Appendix: Ligand balance and deposition stoichiometry in dechlorosilylation ALD

1. Reaction and counting conventions

Let the chloride ACl_zA carry z_A chlorine atoms on one central atom A, and let the silyl compound B(SiR₃)_zB carry z_B silyl groups on one central atom B. Both z_A and z_B are positive integers. Dechlorosilylation joins the two central atoms and releases a chlorosilane:

A–Cl + B–SiR₃ → A–B + R₃SiCl.

One ALD cycle consists of an A pulse with its purge, followed by a B pulse with its purge. Whatever leaves during a purge is assigned to the preceding pulse. All amounts are numbers per unit area of substrate:

N_A, N_B = molecules of chloride and of silyl compound taken up in one cycle;
x_A, x_B = R₃SiCl molecules released in the A and B half-cycles;
X = x_A + x_B = total release in the cycle;
C, S = Cl atoms and silyl groups present in the film and on its surface.

A molecule that adsorbs and returns to the gas unchanged is left out of both uptake and release. An R₃SiCl molecule that remains adsorbed counts as one Cl in C and one silyl group in S. The labels A and B record the source of a central atom, so the counting also applies when both are the same element.

2. Premises

(P1) Chlorine enters solely with the chloride, during the A pulse. Silyl groups enter solely with the silyl compound, during the B pulse.

(P2) Chlorine and silyl groups leave solely as R₃SiCl. The silyl group stays intact.

(P3) Every central atom taken up remains in the film.

(P4) The cycle is periodic: C and S have the same values at the end of a cycle as at its beginning.

(P5) Growth takes place, so N_A and N_B are positive.

No premise fixes x_A or x_B separately. Nor is it assumed that either pulse removes all ligands left by the other. Sections 3 to 5 use these premises; Sections 6 and 7 state where P4 is relaxed.

3. Balances for the two half-cycles

In the A half-cycle, each chloride molecule brings z_A chlorine atoms, and each released R₃SiCl removes one. No silyl group enters, while each released R₃SiCl removes one. Therefore

ΔC(A) = z_A N_A − x_A,   (1)
ΔS(A) = −x_A.   (2)

In the B half-cycle, no chlorine enters and each silyl compound brings z_B silyl groups. Again each released molecule removes one Cl and one silyl group:

ΔC(B) = −x_B,   (3)
ΔS(B) = z_B N_B − x_B.   (4)

The sum of (1) and (3) is the chlorine balance of the full cycle, and the sum of (2) and (4) is its silyl balance:

ΔC = z_A N_A − X,   (5)
ΔS = z_B N_B − X.   (6)

The half-cycle releases have combined into X in both equations. Subtracting (6) from (5) removes X as well:

z_A N_A − z_B N_B = ΔC − ΔS.   (7)

Equation (7) follows from P1 and P2 and does not yet use periodicity.

4. The ligand-balance theorem

By P4, ΔC = 0 and ΔS = 0. Equations (5) and (6) then become

z_A N_A = X = z_B N_B.   (8)

Since N_B and z_A are nonzero, division by z_A N_B gives

N_A/N_B = z_B/z_A.   (9)

By P3, N_A and N_B are also the numbers of deposited central atoms. This proves the theorem: in a periodic cycle whose ligands leave solely as R₃SiCl, the central atoms are deposited in the inverse ratio of their ligand numbers.

To display the role of the split, write

x_A = fX,  x_B = (1 − f)X,  0 ≤ f ≤ 1.   (10)

For a given N_A, equation (8) yields

X = z_A N_A,
N_B = z_A N_A/z_B,
x_A = f z_A N_A,
x_B = (1 − f) z_A N_A.   (11)

The fraction f appears in the two releases but not in N_B. Changing f at fixed N_A therefore moves chlorosilane from one half-cycle to the other and leaves the deposited ratio unchanged.

The fraction of deposited central atoms that comes from the chloride is

N_A/(N_A + N_B) = z_B/(z_A + z_B).   (12)

This follows by substituting N_B = z_A N_A/z_B and multiplying numerator and denominator by z_B.

The corresponding overall equation is obtained by taking z_B molecules of chloride and z_A molecules of silyl compound:

z_B ACl_zA + z_A B(SiR₃)_zB → z_B A(film) + z_A B(film) + z_A z_B R₃SiCl.   (13)

Both sides contain z_A z_B chlorine atoms and z_A z_B silyl groups. If z_A and z_B have a common factor, all coefficients may be divided by it.

5. What the split does determine

Define the release per molecule taken up in the same half-cycle:

q_A = x_A/N_A,  q_B = x_B/N_B.   (14)

Equations (10) and (8) give q_A = f z_A and q_B = (1 − f)z_B. Dividing by the ligand numbers and adding gives

q_A/z_A + q_B/z_B = f + (1 − f) = 1.   (15)

The two releases per molecule are thus linked. Once q_A is chosen, periodicity requires

q_B = z_B(1 − q_A/z_A).   (16)

The split also sets a minimum ligand inventory. Let S₀ be the silyl inventory before the A pulse. Its value after that pulse is S₀ − x_A by (2). An inventory cannot be negative, so S₀ ≥ x_A = fX. Similarly, (3) requires the chlorine inventory before the B pulse to be at least x_B = (1 − f)X. At fixed X, a cycle with a larger f needs room for more silyl groups before the A pulse, whereas a cycle with a smaller f needs room for more chlorine before the B pulse.

6. Many cycles and retained ligands

Periodicity of every individual cycle can be replaced by a condition on a long run. Let N_A(m) and N_B(m) be the cumulative uptakes after m cycles. Adding equation (7) over these cycles leaves the difference between final and initial inventories:

z_A N_A(m) − z_B N_B(m) = D(m),
D(m) = [C(m) − C(0)] − [S(m) − S(0)].   (17)

Suppose that C stays between 0 and C_max and that S stays between 0 and S_max. The first bracket then has magnitude at most C_max, and the second at most S_max. By the triangle inequality, |D(m)| ≤ C_max + S_max. Division of (17) by z_A N_B(m) gives

|N_A(m)/N_B(m) − z_B/z_A| ≤ (C_max + S_max)/[z_A N_B(m)].   (18)

If N_B(m) grows without limit, the right-hand side tends to zero. The cumulative ratio then tends to z_B/z_A even when single cycles differ from one another.

Ligands buried in every cycle make the inventories grow and violate this bound. Suppose that each cycle adds b_C chlorine atoms and b_S silyl groups to the film and is otherwise periodic. Equation (7), with ΔC = b_C and ΔS = b_S, becomes

N_A/N_B = z_B/z_A + (b_C − b_S)/(z_A N_B).   (19)

Excess buried chlorine raises the share of A, and excess buried silyl raises the share of B. The ratio (9) holds under these conditions exactly when b_C = b_S. Equal burial preserves the ratio of central atoms, although the film then contains ligands.

7. Check with an explicit pulse model

The following model provides a separate route to the same ratio. Assume that the A pulse consumes every silyl group on the surface and that the B pulse consumes every chlorine atom. Each incoming A molecule uses q_A of its chlorine atoms on average, and each incoming B molecule uses q_B of its silyl groups on average. Take 0 < q_A < z_A and 0 < q_B < z_B, with both averages constant from cycle to cycle. P1, P2 and P3 remain in force, but P4 is not imposed at the outset.

Start an A pulse with s silyl groups and no chlorine. Consumption of all silyl groups requires

N_A = s/q_A.

Each A molecule leaves z_A − q_A chlorine atoms behind, so the chlorine inventory after the pulse is

c = s(z_A − q_A)/q_A.

The B pulse consumes this chlorine. Hence

N_B = c/q_B,

and the new silyl inventory is

s′ = c(z_B − q_B)/q_B = Gs,
G = (z_A − q_A)(z_B − q_B)/(q_A q_B).   (20)

After k cycles the silyl inventory is multiplied by Gᵏ. For G > 1 it grows without limit, which a surface with bounded ligand capacity cannot sustain. For G < 1 it decays to zero, and uptake per cycle decays with it. Periodic growth requires G = 1.

Setting G = 1 and multiplying by q_A q_B gives

(z_A − q_A)(z_B − q_B) = q_A q_B.

Expanding the left-hand side and cancelling q_A q_B leaves

z_A z_B − z_A q_B − z_B q_A = 0.

Division by z_A z_B reproduces (15). The uptake ratio in the model is

N_A/N_B = (s/q_A)/(c/q_B) = q_B/(z_A − q_A).   (21)

For a periodic cycle, (16) gives q_B = z_B(z_A − q_A)/z_A. Substitution into (21) yields N_A/N_B = z_B/z_A, as required.

The model also shows why q_A and q_B cannot be assigned independently. For z_A = z_B = 3 and q_A = q_B = 1, equation (20) gives G = 4 and (21) gives N_A/N_B = 1/2. For q_A = q_B = 2, the results are G = 1/4 and N_A/N_B = 2. Neither choice describes a periodic cycle. Both still satisfy the general balance (7), because the change in silyl inventory accounts for the difference.

8. Mass changes in the half-cycles

The atomic ratio contains no information about f, but the two mass changes do. Let m_A and m_B be the masses of the central atoms, m_Cl the mass of chlorine and m_L the mass of one silyl group. The molecular masses are

M_A = m_A + z_A m_Cl,
M_B = m_B + z_B m_L,
M_P = m_Cl + m_L,

where P denotes R₃SiCl. Count a mass gain of the film as positive. Uptake minus release gives

Δμ_A = N_A M_A − x_A M_P = N_A(M_A − q_A M_P),   (22)
Δμ_B = N_B M_B − x_B M_P = N_B(M_B − q_B M_P).   (23)

Adding these equations and inserting the molecular masses gives

Δμ_A + Δμ_B = N_A m_A + N_B m_B + (z_A N_A − X)m_Cl + (z_B N_B − X)m_L.

Both brackets vanish by (8), so

Δμ_A + Δμ_B = N_A m_A + N_B m_B.   (24)

At fixed N_A the total mass gain is independent of the split. By (22), however, the A half-cycle gains mass for q_A < M_A/M_P and loses mass for q_A > M_A/M_P. A net mass loss in that half-cycle is therefore compatible with deposition of A atoms.

9. Numerical illustration: elemental Sb from SbCl₃ and (Et₃Si)₃Sb

Here A and B are both Sb, R is ethyl and z_A = z_B = 3. Equation (9) gives N_A/N_B = 1, and (12) assigns one half of the deposited Sb to each precursor. Dividing (13) by 3 gives

SbCl₃ + (Et₃Si)₃Sb → 2 Sb + 3 Et₃SiCl.

Under the formal convention that assigns −1 to Cl and +1 to each silyl group, Sb is +3 in the chloride and −3 in the silyl compound. With equal uptakes, the mean oxidation number of the deposited Sb is (3 − 3)/2 = 0, the value for the element.

The given atomic masses are 121.76 amu for Sb, 35.45 amu for Cl, 28.085 amu for Si, 12.011 amu for C and 1.008 amu for H. The silyl group SiC₆H₁₅ has mass m_L = m_Si + 6m_C + 15m_H. The resulting molecular masses are

SbCl₃: 228.110 amu;
(Et₃Si)₃Sb: 467.573 amu;
Et₃SiCl: 150.721 amu.

By (16), q_B = 3 − q_A. The four whole-number splits allowed by the balance give these mass changes per SbCl₃ molecule taken up:

q_A = 0, q_B = 3: A half-cycle 228.110 amu; B half-cycle 15.410 amu.
q_A = 1, q_B = 2: A half-cycle 77.389 amu; B half-cycle 166.131 amu.
q_A = 2, q_B = 1: A half-cycle -73.332 amu; B half-cycle 316.852 amu.
q_A = 3, q_B = 0: A half-cycle -224.053 amu; B half-cycle 467.573 amu.

Each pair adds to 243.520 amu, the mass of two Sb atoms. The sign of the A half-cycle changes at q_A = M_A/M_P = 1.51, between the second and third splits.

The plot below shows these mass changes per SbCl₃ molecule taken up as functions of the average release q_A, with z_A = z_B = 3 and q_B = 3 − q_A. The A half-cycle passes from gain to loss at q_A = 1.51, while the B half-cycle gains mass at every split. The two slopes cancel, so the full-cycle gain stays at 243.520 amu.

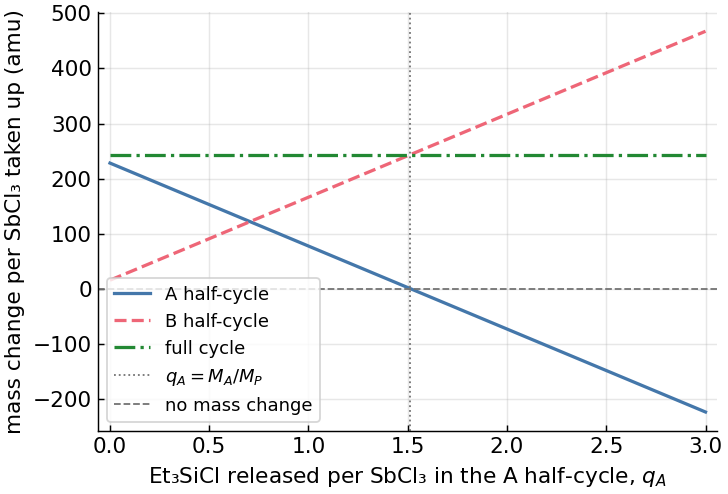

For amounts per area, take an assumed uptake of N_A = 1 nm⁻² per cycle and the assumed split q_A = 1, q_B = 2. The theorem gives N_B = 1 nm⁻², a total Sb deposition of 2 nm⁻² and a total Et₃SiCl release of 3 nm⁻². The film gains 12.85 ng cm⁻² in the A half-cycle and 27.59 ng cm⁻² in the B half-cycle, together 40.44 ng cm⁻² per cycle. These areal values belong to the model with the assumed uptake and split; the equal contributions of the two Sb precursors follow from the ligand balance.